# Loop series for the entropy of ice and Pauling's lower bound

## 1. Model and conventions

**Network.** $N$ oxygen atoms, each joined to four others by hydrogen bonds. Each bond has two oxygen ends, so there are $2N$ bonds. The crystal is finite and periodic.

**Proton sites.** Each bond has two proton sites, one near each end. For oxygen $i$ and bond $b$ ending on it put

- $s_{ib}=+1$ if the site of $b$ near $i$ is occupied,
- $s_{ib}=-1$ if it is empty.

**Ice rules.**

1. Each oxygen has exactly two near protons: $\sum_{b\ni i}s_{ib}=0$.
2. Each bond $b=(ij)$ carries exactly one proton: $s_{jb}=-s_{ib}$.

**Energy.** Rule 1 is imposed strictly. A bond that breaks rule 2 (two protons or none) is called faulty and costs an energy $\Delta>0$, the same for both kinds. All other contributions to the energy, and the vibrational factors, are taken as equal for all proton arrangements and are dropped.

**Goal.** Let $\Omega$ be the number of arrangements that obey both rules, and $W_N=\Omega^{1/N}$. The limit for growing periodic crystals, assumed to exist, is $W$. The aim is a series for $W$ whose zeroth term is Pauling's value $3/2$, and a proof that this term is a lower bound.

## 2. Canonical partition function and residual entropy

Let $q=e^{-\Delta/k_BT}$. With $n$ the number of faulty bonds,
$$Z(T)=\sum_{\{s\}\,:\,\text{rule 1}} q^{\,n(s)} .$$

Let $g_n$ be the number of arrangements with $n$ faulty bonds; then $g_0=\Omega$ and
$$Z=\Omega+\sum_{n\ge1}g_n q^n .$$

From $F=-k_BT\ln Z$ and $S=-\partial F/\partial T$,
$$S=k_B\ln Z+\frac{U}{T},\qquad \frac UT=\frac{1}{Z}\sum_{n\ge1}g_n\,\frac{n\Delta}{T}\,q^n .$$

For finite $N$ and $\Omega>0$ each term of $U/T$ vanishes as $T\to0$, because $q^n$ falls exponentially in $1/T$. Hence
$$S(T\to0)=k_B\ln\Omega=Nk_B\ln W_N. \tag{1}$$

The condition $\Omega>0$ is proved in section 5. Per mole of $\mathrm{H_2O}$ the residual entropy is $R\ln W$.

## 3. Bond factors

A bond with end variables $s,s'$ has weight $1$ if $ss'=-1$ and $q$ if $ss'=+1$. A function of $ss'=\pm1$ is linear in $ss'$, so the weight can be written
$$\frac{1+q}{2}\,(1-t\,ss'),\qquad t=\frac{1-q}{1+q}=\tanh\frac{\Delta}{2k_BT}. \tag{2}$$

Check of both cases:

- $ss'=-1$: $\frac{1+q}{2}(1+t)=\frac{(1+q)+(1-q)}{2}=1$.
- $ss'=+1$: $\frac{1+q}{2}(1-t)=\frac{(1+q)-(1-q)}{2}=q$.

The range $0<T<\infty$ maps to $1>t>0$. At $t=0$ the two ends of a bond are independent; at $t=1$ rule 2 holds strictly.

## 4. Averages over one oxygen

Rule 1 allows $\binom42=6$ states of an oxygen. Let $\langle\cdot\rangle$ be the average over these six, with equal weights.

**Odd products.** Reversing all four signs maps the six states onto themselves. A product of one or three variables changes sign, so its average is zero.

**Two variables.** Square rule 1 and average. The four squares give 4, and the 12 ordered pairs of different variables have equal averages by symmetry:
$$0=4+12\langle s_1s_2\rangle\quad\Rightarrow\quad\langle s_1s_2\rangle=-\tfrac13 .$$

**Four variables.** Two of them are $-1$, so $s_1s_2s_3s_4=+1$ in every state and the average is $1$.

## 5. The loop series

Insert (2) for all $2N$ bonds. The sum over rule-1 states is $6^N$ times the average over independent oxygens:
$$Z=6^N\left(\frac{1+q}{2}\right)^{2N}\Big\langle\prod_{b=(ij)}(1-t\,s_{ib}s_{jb})\Big\rangle .$$

The prefactor is $(3/2)^N(1+q)^{2N}$.

Multiply out the product. Each term corresponds to a set $G$ of bonds, those for which $-t\,s_{ib}s_{jb}$ was chosen. The average factorises over oxygens. By section 4 a term survives only if each oxygen touches 0, 2 or 4 bonds of $G$. Such a $G$ is an **even subgraph**. Let

- $n_2$ be the number of oxygens with two bonds in $G$,
- $n_4$ the number with four,
- $e$ the number of bonds in $G$.

The term equals
$$(-t)^e\left(-\tfrac13\right)^{n_2}.$$

Counting bond ends gives $2e=2n_2+4n_4$, so $e=n_2+2n_4$. The total sign is $(-1)^{e+n_2}=(-1)^{2n_2+2n_4}=+1$. Therefore
$$\boxed{\,Z=\left(\tfrac32\right)^N(1+q)^{2N}f_N(t),\qquad f_N(t)=\sum_{G\ \text{even}}t^{\,e(G)}\,3^{-n_2(G)}\,} \tag{3}$$

All weights are non-negative. The argument uses four-fold coordination and rule 1; it does not require the rings to have even length.

At $T\to0$, $q\to0$ and $t\to1$:
$$\Omega=W_N^N=\left(\tfrac32\right)^N\sum_{G\ \text{even}}3^{-n_2(G)} . \tag{4}$$

A simple ring through $n$ oxygens has $n_2=n$ and weight $3^{-n}$.

**Lower bound.** The empty subgraph contributes $1$ and no term is negative, so
$$\Omega\ge\left(\tfrac32\right)^N,\qquad W_N\ge\tfrac32,\qquad W\ge\tfrac32 . \tag{5}$$

This proves $\Omega>0$, as (1) requires. The value $3/2$ is the $t=0$ value of $\frac32 f_N^{1/N}$: Pauling's estimate treats the two ends of each bond as independent. It counts $6^N$ oxygen states and assigns each of the $2N$ bonds a probability $1/2$ of being correct.

For $0<T<\infty$ the same argument gives $f_N(t)\ge1$, hence
$$F\le-Nk_BT\left[\ln\tfrac32+2\ln(1+q)\right].$$

## 6. Two small networks as checks

**Two oxygens joined by four bonds.** Here $N=2$. The even subgraphs are the empty set, six pairs of bonds ($e=2$, $n_2=2$) and the full set ($e=4$, $n_2=0$):
$$f_2(t)=1+\tfrac{6}{9}t^2+t^4 .$$

Direct count: fix one of the six states of the first oxygen. Among the six states of the second, one gives no faulty bond, four give two, and one gives four. So $Z=6(1+4q^2+q^4)$. Formula (3) gives
$$\tfrac94\left[(1+q)^4+\tfrac23(1-q^2)^2+(1-q)^4\right]=6+24q^2+6q^4,$$
the same polynomial.

**Five oxygens, each joined to all others.** This network contains odd rings. It has 10 bonds and $2^{10-5+1}=2^6$ even subgraphs:

| Even subgraphs | Number | $n_2$ |
|---|---|---|
| empty, full | 2 | 0 |
| triangles and their complements | 20 | 3 |
| four-rings and their complements | 30 | 4 |
| five-rings | 12 | 5 |

The complement of a five-ring is again a five-ring. Formula (4) gives
$$\Omega=\left(\tfrac32\right)^5\left(2+\frac{20}{3^3}+\frac{30}{3^4}+\frac{12}{3^5}\right)=24 .$$

Direct count: draw an arrow on each bond, away from the oxygen that has the near proton. Each oxygen then has two outgoing arrows.

- Oxygen 1 can choose its two targets in 6 ways; take them to be 2 and 3.
- On the six bonds among 2, 3, 4, 5, the outgoing numbers must be $2,2,1,1$.
- If $2\to3$, then $3\to4$ and $3\to5$. Oxygen 2 sends its second arrow to 4 or to 5, and the remaining arrows are fixed. This gives 2 arrangements.
- The case $3\to2$ gives 2 more.

The total is $6\cdot4=24$, in agreement.

## 7. Rings on the diamond lattice

In ice Ic the oxygens form a diamond lattice with two sublattices A and B, each of $N/2$ sites. A step from A to B is one of four vectors $\mathbf d_1,\dots,\mathbf d_4$; a step from B to A is one of $-\mathbf d_1,\dots,-\mathbf d_4$. The vectors obey $\sum_i\mathbf d_i=0$, and every linear relation among them is a multiple of this one. Take the period so large that a closed walk of at most 11 steps also closes in the infinite lattice.

**Words.** A closed walk of $2n$ steps from an A site is a word $a_1b_1a_2b_2\dots a_nb_n$ of letters $1,\dots,4$ with
$$\sum_{k=1}^n(\mathbf d_{a_k}-\mathbf d_{b_k})=0 .$$

For each letter, take its number of uses among the $a$'s minus that among the $b$'s. By the linear relation this difference is the same for all four letters. Summed over letters it is $n-n=0$, so each difference is zero: the $a$'s and $b$'s contain the same letters with the same multiplicities.

A walk without immediate reversal, also none across its starting point, satisfies
$$b_k\ne a_k,\qquad b_k\ne a_{k+1}\qquad(a_{n+1}=a_1). \tag{6}$$

**Multiplicity.** Suppose a letter occurs $m\geq1$ times among the $a$'s. If $m=n$, (6) excludes it from every $b$ place, a contradiction. If $m<n$, its $m$ places in the cyclic list of $a$'s exclude it from at least $m+1$ of the $n$ places for $b$'s. It must still occur $m$ times there, so
$$2m+1\le n . \tag{7}$$

**$n=1,2$.** Condition (7) cannot be met. There are no rings of two or four steps, so a ring has at least six.

**Words are rings for $2n<12$.** If a walk obeying (6) visited a site twice, it would split there into two closed walks, each without reversal in its interior. Each part would contain a ring, hence at least six steps, and the whole at least 12. So for $2n<12$ the walk is a simple ring. A ring of $2n$ steps is described by $2n$ words ($n$ starting sites on A, two directions). With $c_n$ words per A site, the number of rings per oxygen is
$$r_{2n}=\frac{c_n}{2n}\cdot\frac12=\frac{c_n}{4n}. \tag{8}$$

**$n=3$.** By (7) the three $a$'s differ: $4\cdot3\cdot2=24$ choices. Each $b_k$ must be the one of these letters that differs from both neighbours, which gives one list of $b$'s. So $c_3=24$ and $r_6=2$.

**$n=4$.** By (7) the four $a$'s differ: $4!$ choices. Each $b_k$ is $a_{k+2}$ or $a_{k+3}$, with cyclic indices. If $b_k=a_{k+3}$, then $b_{k+1}$ cannot also be $a_{k+3}$ and must be $a_{k+4}$, the second type again. Going round the cycle, all $b$'s are of the same type: 2 lists. So $c_4=48$ and $r_8=3$.

**$n=5$.** Five places and four letters force a repetition, and (7) allows $m\le2$. For $m=2$ equality holds in (7): the two places of the letter are adjacent in the cyclic list of $a$'s, and it fills both $b$ places that remain open to it.

- *One doubled letter.* Up to 5 rotations, $a=(i,i,x,y,z)$ with $4!$ assignments of letters. Then $b_3=b_4=i$, and $b_1,b_2,b_5$ carry $x,y,z$ with $b_2\ne x$, $b_5\ne z$. The allowed triples $(b_1,b_2,b_5)$ are $(z,y,x)$, $(y,z,x)$, $(x,z,y)$. Words: $5\cdot4!\cdot3$.
- *Two doubled letters.* Up to 5 rotations, $a=(i,i,j,j,k)$ with $4\cdot3\cdot2=4!$ assignments. Then $b_3=b_4=i$, $b_1=b_5=j$, $b_2=k$. Words: $5\cdot4!$.

So $c_5=5\cdot4!\cdot4$ and $r_{10}=24$.

## 8. Series for ice Ic

An even subgraph splits into rings that share no bond: follow its bonds until a site repeats, remove the ring so found, and repeat with the even remainder. Each ring has at least six bonds. An even subgraph with fewer than 12 bonds is thus empty or a single ring. From (3),
$$f_N(t)=1+N\sigma(t)+O(t^{12}),\qquad \sigma(t)=\frac{2t^6}{3^6}+\frac{3t^8}{3^8}+\frac{24t^{10}}{3^{10}} .$$

Because $\sigma^2=O(t^{12})$, taking the $N$th root at fixed $N$ gives
$$W_N(t)\equiv\tfrac32f_N(t)^{1/N}=\tfrac32\left[1+\sigma(t)\right]+O(t^{12}). \tag{9}$$

The coefficients shown do not depend on $N$. Let $W^{(m)}$ be the series cut after $t^m$ and evaluated at $t=1$. The first correction to Pauling's value is
$$W^{(6)}=\tfrac32\left(1+\frac{2}{3^6}\right). \tag{10}$$

Taking the $N$th root in (9) gives a series in $t$, plotted here for ice Ic with the sum cut after $t^6$, $t^8$ and $t^{10}$. All three curves leave Pauling's value very slowly at small $t$ and rise mainly towards $t=1$, where rule 2 holds strictly. There the six-rings alone give 1.50412, and the rings up to length ten give 1.50541.

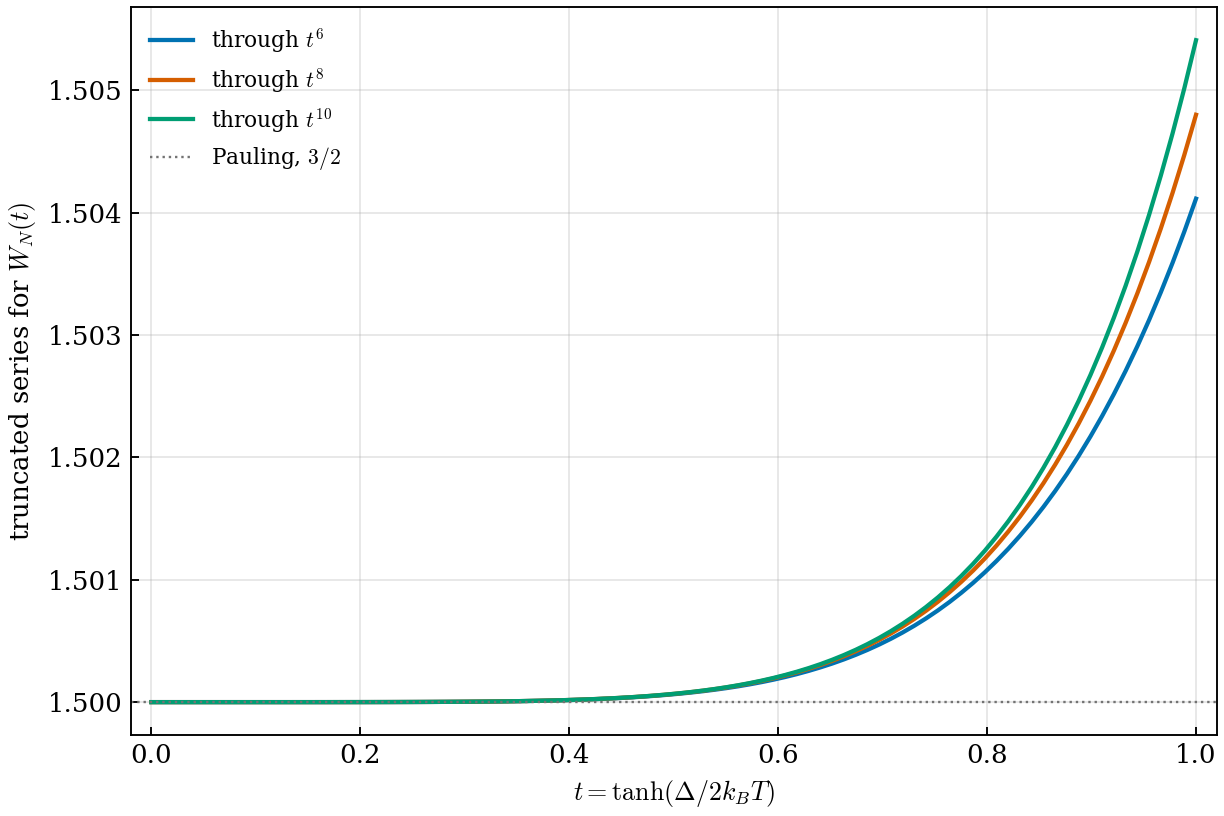

**Strict inequality.** Non-negative weights give more than (5). Each oxygen lies on $c_3/2=12$ six-rings; inversion at a bond centre carries this count from A to B. A six-ring therefore shares an oxygen with at most $6\cdot11=66$ others. Choose a ring, discard it and those it touches, and repeat. This yields $M\ge2N/67$ six-rings without common oxygens. Every subset of $k$ of them is an even subgraph of weight $3^{-6k}$, so
$$f_N(1)\ge\sum_{k=0}^M\binom Mk3^{-6k}=(1+3^{-6})^M,\qquad W\ge\tfrac32\,(1+3^{-6})^{2/67}>\tfrac32 .$$

Pauling's value is a strict lower bound for ice Ic, also in the limit $N\to\infty$.

## 9. Ice Ih and square ice

**Ice Ih.** View the network as puckered honeycomb layers. Each oxygen has three bonds within its layer and one to a neighbouring layer; in a layer, one honeycomb sublattice is bonded upwards and the other downwards. Count the six-rings:

- Within layers: a honeycomb has half a hexagon per site, so $N/2$ rings.
- Between layers: a ring crosses each gap an even number of times. Two interlayer bonds are never consecutive, since each oxygen has one. Four crossings would need at least four more bonds, too many for a six-ring. So there are two crossings, in the same gap. Their ends in each layer lie on one sublattice and are joined by an even number of bonds, hence two in each layer. Two nearest sites of one honeycomb sublattice have one common neighbour, so each pair of nearest interlayer bonds in a gap gives one ring. There are $N/2$ interlayer bonds with six nearest ones each, hence $\frac12\cdot6\cdot\frac N2=\frac{3N}{2}$ rings.

The sum is $2N$. Four-rings are absent: honeycomb layers have none, and a ring with two crossings needs two bonds in each layer. A five-ring would need an odd number of bonds in one layer between sites of one sublattice, or lie within a honeycomb, which has even rings; both are impossible. Thus (10) also holds for ice Ih.

**Square ice.** There is one four-ring per oxygen and no shorter ring, so
$$W^{(4)}=\tfrac32\left(1+\frac1{3^4}\right),$$
which is 1.5185. Lieb's theorem for the square lattice with periodic boundaries, equal weights and $N\to\infty$ gives $W=(4/3)^{3/2}$, or 1.5396. This respects (5) and lies above $W^{(4)}$.

## 10. Numerical illustration: one mole of ice Ic

Take the diamond network of section 7 in the limit without faulty bonds, $\Delta/k_BT\to\infty$. Equation (9) at $t=1$ and $S^{(m)}=R\ln W^{(m)}$ give:

| Rings included | $W^{(m)}$ | $S^{(m)}$ in J/(mol K) |
|---|---|---|
| none (Pauling, lower bound) | 1.5000 | 3.3712 |
| six-rings | 1.50412 | 3.3940 |
| up to eight-rings | 1.50480 | 3.3978 |
| up to ten-rings | 1.50541 | 3.4012 |

The rings up to length ten raise the molar entropy by 0.0299 J/(mol K) above Pauling's value. The eight- and ten-rings together contribute 0.315 times as much to $\sigma(1)$ as the six-rings.

At a given temperature of 60 K, proton disorder contributes $-RT\ln W$ to the molar free energy, relative to a single arrangement of the same energy. By (5) this contribution is at most −202.3 J/mol; the series through ten-rings gives −204.1 J/mol.